\section*{Radiometric factor of an aplanatic reduction lens: a two-order model}

Two diffraction orders suffice to derive the amplitude factor of a lossless lens that obeys the sine condition. Take a 4x dry ArF lens with image-side numerical aperture $\mathrm{NA}=0.93$ and assumed refractive indices $n_o=1$ on the object side and $n_i=1$ on the image side. Both indices stay in the formulas.

\subsection*{Model}

Let $M=1/4$ be the magnitude of the lateral magnification, with the image axes reversed to absorb the inversion. Let $p=n\sin\theta$ be the transverse optical direction cosine. The sine condition reads
\begin{equation}
p_o=M\,p_i .
\end{equation}
A mask grating of period $\Lambda$ sends two plane waves into the lens: order 0 on the axis and order 1 at the pupil edge, $p_i=\mathrm{NA}$. Both electric fields point along the grating lines (TE), with amplitudes $a_0$ and $a_1$. The lens turns each order into one image-side plane wave of amplitude $b_j=t_ja_j$.

\subsection*{Closed-form solution}

A plane wave of amplitude $a$ carries the flux $n\cos\theta\,|a|^2/(2Z_0)$ through a plane normal to the axis, where $Z_0$ is the vacuum impedance. Over a full period the cross terms between the orders integrate to zero. An object area $S$ is imaged onto $M^2S$, so energy conservation requires
\begin{equation}
\sum_{j=0}^{1} n_o\cos\theta_{o,j}\,|a_j|^2
=M^2\sum_{j=0}^{1} n_i\cos\theta_{i,j}\,|t_j|^2|a_j|^2 .
\end{equation}
A lossless lens satisfies this for every choice of $a_0$ and $a_1$, so the coefficients match order by order. For an aberration-free lens the two $t_j$ share one phase, which is dropped:
\begin{equation}
t_j=\frac1M\sqrt{\frac{n_o\cos\theta_{o,j}}{n_i\cos\theta_{i,j}}} .
\end{equation}

\subsection*{Numbers}

On the axis both cosines are 1 and $t_0=4$. At the edge $\cos\theta_o=0.973$ and $\cos\theta_i=0.368$, which gives $t_1=6.51$. The edge order therefore gains, relative to the axial one,
\begin{equation}
r=\frac{t_1}{t_0}=\sqrt{\frac{\cos\theta_o}{\cos\theta_i}}=1.63 .
\end{equation}
With equal mask amplitudes, $a_0=a_1$, the image intensity $|E|^2$ has the contrast
\begin{equation}
V=\frac{2r}{1+r^2}=0.892 .
\end{equation}
Setting $r=1$ would give $V=1$, so omitting the factor overstates the contrast of this pattern.

The relative gain $r$ stays close to 1 at small apertures and climbs ever more steeply towards $\mathrm{NA}=0.93$, while the contrast $V$ falls below 1. Both are plotted against the image-side numerical aperture, with order 1 always at the pupil edge, for equal mask amplitudes and fixed $M=1/4$, $n_o=1$ and $n_i=1$.

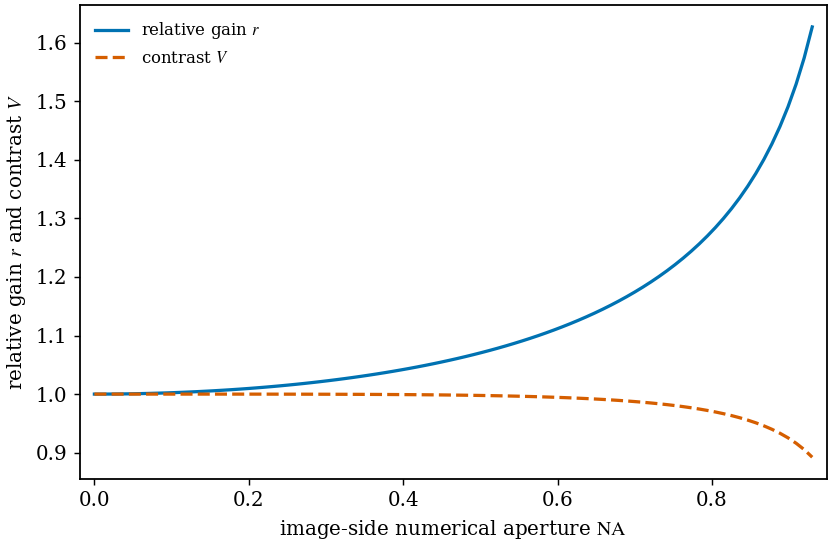

\subsection*{Comparison with the general statement}

For a continuous spectrum, write the field on each side as
\begin{equation}
\mathbf E(\mathbf x)=\int \mathbf A(\mathbf p)\,
e^{2\pi i\,\mathbf p\cdot\mathbf x/\lambda}\,d^2p ,
\end{equation}
with $\lambda$ the vacuum wavelength and $\mathbf A$ the amplitude per unit area of optical direction cosines. By Parseval's theorem, the element $d^2p$ carries the power $\lambda^2 n\cos\theta\,|\mathbf A|^2d^2p/(2Z_0)$. The sine condition gives $d^2p_o=M^2d^2p_i$. Conservation in each pupil element then yields
\begin{equation}
|\mathbf A_i(\mathbf p_i)|=M\sqrt{\frac{n_o\cos\theta_o}{n_i\cos\theta_i}}\;
|\mathbf A_o(M\mathbf p_i)| .
\end{equation}
The square root is that of the two-order model. The prefactors differ because $t_j$ relates whole plane waves, whereas $\mathbf A$ is a density. A narrow bundle has amplitude $\mathbf A\,d^2p$, so its amplitude ratio is
\begin{equation}
\frac{|\mathbf A_i|\,d^2p_i}{|\mathbf A_o|\,d^2p_o}
=\frac{1}{M^2}\,M\sqrt{\frac{n_o\cos\theta_o}{n_i\cos\theta_i}}
=\frac1M\sqrt{\frac{n_o\cos\theta_o}{n_i\cos\theta_i}} ,
\end{equation}
which equals $t_j$. The factor relative to the pupil centre is $\sqrt{\cos\theta_o/\cos\theta_i}$ in both descriptions.